## Appendix: Boundary resistance of a bamboo line with twins

### Premises and conventions

A straight metal line has length $L$, width $w$, height $h$ and cross-section $A=wh$. Its ends are contacts, whose own resistance is left out. The line has a bamboo structure: every boundary is a plane perpendicular to the axis and spans the whole cross-section. There are $N_r$ random high-angle boundaries and $N_t$ twin boundaries, and a twin boundary also counts as a division between two grains.

A steady current $I$ flows along the axis. All grain interiors have the same resistivity $\rho_g$, whatever their length. A boundary of specific resistance $\gamma$ (resistance times area) adds the voltage $I\gamma/A$, whatever its neighbours. The two classes have the values $\gamma_r$ and $\gamma_t$, with $\gamma_t<\gamma_r$. The effective resistivity of the line is $\rho=RA/L$, where $R$ is its resistance.

The setting is a model metal line 20 nm wide, 40 nm high and 1000 nm long. The assumed parameters are $\rho_g=$ 100 Ω nm (1 Ω nm = 1 nΩ m), $\gamma_r=$ 1000 Ω nm² and $\gamma_t=$ 50 Ω nm². They are the same before and after grain growth. The boundary counts are given:

| State | $N_r$ | $N_t$ |
|---|---:|---:|
| before growth | 40 | 10 |
| after growth | 10 | 20 |

The task is to find the effective resistivity in both states and the fall in resistance caused by growth.

### Wrong attempt

**This attempt is wrong, and so is its answer.**

The line contains

$$N=N_r+N_t \tag{W1}$$

boundaries, so the line length per boundary is $D=L/N$. The boundaries together take the voltage

$$V_b=\frac{I}{A}\,N\gamma_r . \tag{W2}$$

The grain interiors take $I\rho_gL/A$. Adding the two voltages, dividing by $I$ and multiplying by $A/L$ gives

$$\rho_w=\rho_g+\frac{\gamma_r}{D}. \tag{W3}$$

Before growth $D=$ 20 nm and $\rho_w=$ 150.0 Ω nm. After growth $D=$ 33.3 nm and $\rho_w=$ 130.0 Ω nm.

**Wrong answer:** growth lowers the line resistance from 187.5 Ω to 162.5 Ω, a fall of 13.3 %.

### The symptom

The result (W3) does not contain $\gamma_t$, although the premises give each twin boundary the voltage $I\gamma_t/A$. Let $\gamma_t\to0$ at fixed counts. The twin boundaries then carry no voltage, and the line must have the resistivity of one that contains its random boundaries alone:

$$\rho\to\rho_g+\frac{N_r\gamma_r}{L}.$$

For the grown line this limit is 110.0 Ω nm. The wrong expression stays at 130.0 Ω nm, so it assigns resistance to planes that have none.

An exchange shows the same contradiction. Replacing one random boundary by a twin leaves $N$ and therefore $\rho_w$ unchanged, whereas the premises remove the voltage $I(\gamma_r-\gamma_t)/A$.

### The faulty line

The fault is in (W2). The count (W1) is correct, since both classes divide the line into grains. Equation (W2) then multiplies the whole count by $\gamma_r$ and so treats each twin as a random high-angle boundary. The voltage requires a sum over the boundaries, each with its own specific resistance:

$$V_b=\frac{I}{A}\sum_{j=1}^{N}\gamma_j=\frac{I}{A}\left(N_r\gamma_r+N_t\gamma_t\right). \tag{1}$$

### Mended derivation

The $N$ boundaries separate $N+1$ grains of lengths $\ell_1,\dots,\ell_{N+1}$. The same current crosses every grain and every boundary, so the voltages add:

$$V=\frac{I}{A}\left(\rho_g\sum_{k=1}^{N+1}\ell_k+N_r\gamma_r+N_t\gamma_t\right). \tag{2}$$

The boundaries have no length in this description, hence $\sum_k\ell_k=L$. With $R=V/I$ and $\rho=RA/L$,

$$\rho=\rho_g+\frac{N_r\gamma_r+N_t\gamma_t}{L}. \tag{3}$$

Define the mean specific resistance per boundary,

$$\bar\gamma=\frac{N_r\gamma_r+N_t\gamma_t}{N_r+N_t}. \tag{4}$$

Equation (3) then becomes

$$\boxed{\rho=\rho_g+\frac{\bar\gamma}{D},\qquad D=\frac{L}{N}} \tag{5}$$

If all boundaries belong to one class, $\bar\gamma$ is the $\gamma$ of that class and (5) reduces to $\rho=\rho_g+\gamma/D$.

**Mean grain length.** The mean grain length is $\bar\ell=L/(N+1)$, which differs from $D$ because a line with two ends has one more grain than it has boundaries. From $N=L/\bar\ell-1$,

$$\frac1D=\frac1{\bar\ell}-\frac1L,\qquad \rho=\rho_g+\bar\gamma\left(\frac1{\bar\ell}-\frac1L\right). \tag{6}$$

At fixed $L$, $\rho_g$ and $\bar\gamma$, the grain lengths thus enter through their mean alone. For $L\to\infty$ at fixed $\bar\ell$, $D$ tends to $\bar\ell$.

**Spread of grain lengths.** Individual lengths enter (2) through their sum, so a redistribution at fixed $L$ and fixed boundary counts leaves $\rho$ unchanged. As an example, let $n=N+1$ grains have the lengths

$$\ell_k=\frac{2kL}{n(n+1)},\qquad k=1,\dots,n.$$

They add up to $L$, and their relative variance is

$$\frac1n\sum_{k=1}^{n}\left(\frac{\ell_k}{\bar\ell}-1\right)^2=\frac{n-1}{3(n+1)}.$$

This is positive for $n>1$, whereas equal grains have zero variance. Both lines have the resistivity (6).

### Size of the error

Subtracting (3) from (W3) gives

$$\rho_w-\rho=\frac{N_t(\gamma_r-\gamma_t)}{L}. \tag{7}$$

The error is positive whenever twins are present, and it is proportional to their number per length. For the model line:

| Quantity | Before growth | After growth |
|---|---:|---:|
| $D$ (nm) | 20.0 | 33.3 |
| $\bar\gamma$ (Ω nm²) | 810 | 367 |
| wrong $\rho_w$ (Ω nm) | 150.0 | 130.0 |
| correct $\rho$ (Ω nm) | 140.5 | 111.0 |
| error $\rho_w-\rho$ (Ω nm) | 9.5 | 19.0 |
| error relative to $\rho$ (%) | 6.8 | 17.1 |
| correct $R$ (Ω) | 175.6 | 138.8 |

The error is larger after growth, although the total number of boundaries has fallen, because the number of twins has risen. Growth changes both quantities in (5): $D$ increases and $\bar\gamma$ decreases. The wrong attempt follows the first change and misses the second.

$\gamma_t$ is varied in the plot from zero to $\gamma_r$, with the boundary counts of both states, $L=$ 1000 nm, $\rho_g=$ 100 Ω nm and $\gamma_r=$ 1000 Ω nm² held fixed. The correct resistivity rises linearly and meets the constant wrong value only at $\gamma_t=\gamma_r$. At every smaller $\gamma_t$ the gap between the two is wider after growth than before.

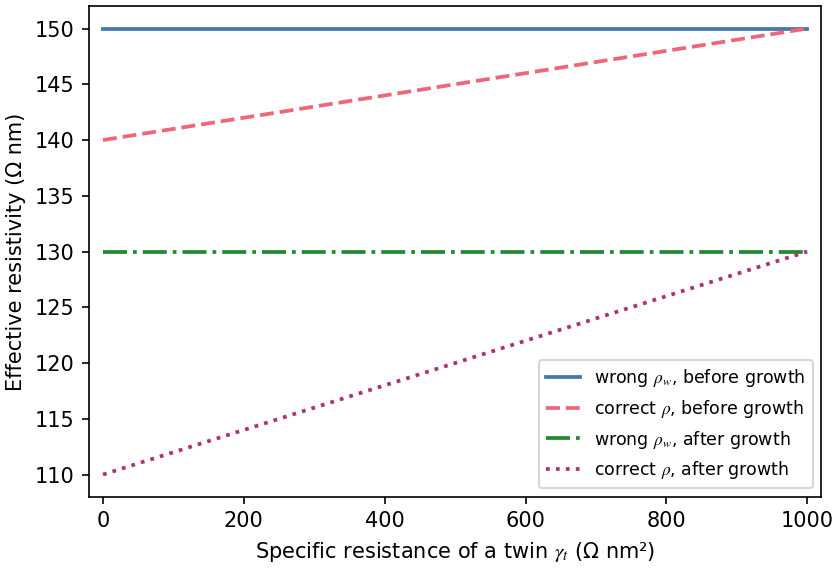

The fall in resistivity on growth is therefore misjudged as well. With subscripts $b$ and $a$ for before and after,

$$(\rho_{w,b}-\rho_{w,a})-(\rho_b-\rho_a)=\frac{(N_{t,b}-N_{t,a})(\gamma_r-\gamma_t)}{L}. \tag{8}$$

The right-hand side is negative here, since $N_{t,a}>N_{t,b}$. The wrong attempt predicts a fall of 20.0 Ω nm, and the correct sum gives 29.5 Ω nm.

**Correct answer for the model line:** growth lowers the resistance from 175.6 Ω to 138.8 Ω, a fall of 21.0 %, in place of the wrong 13.3 %.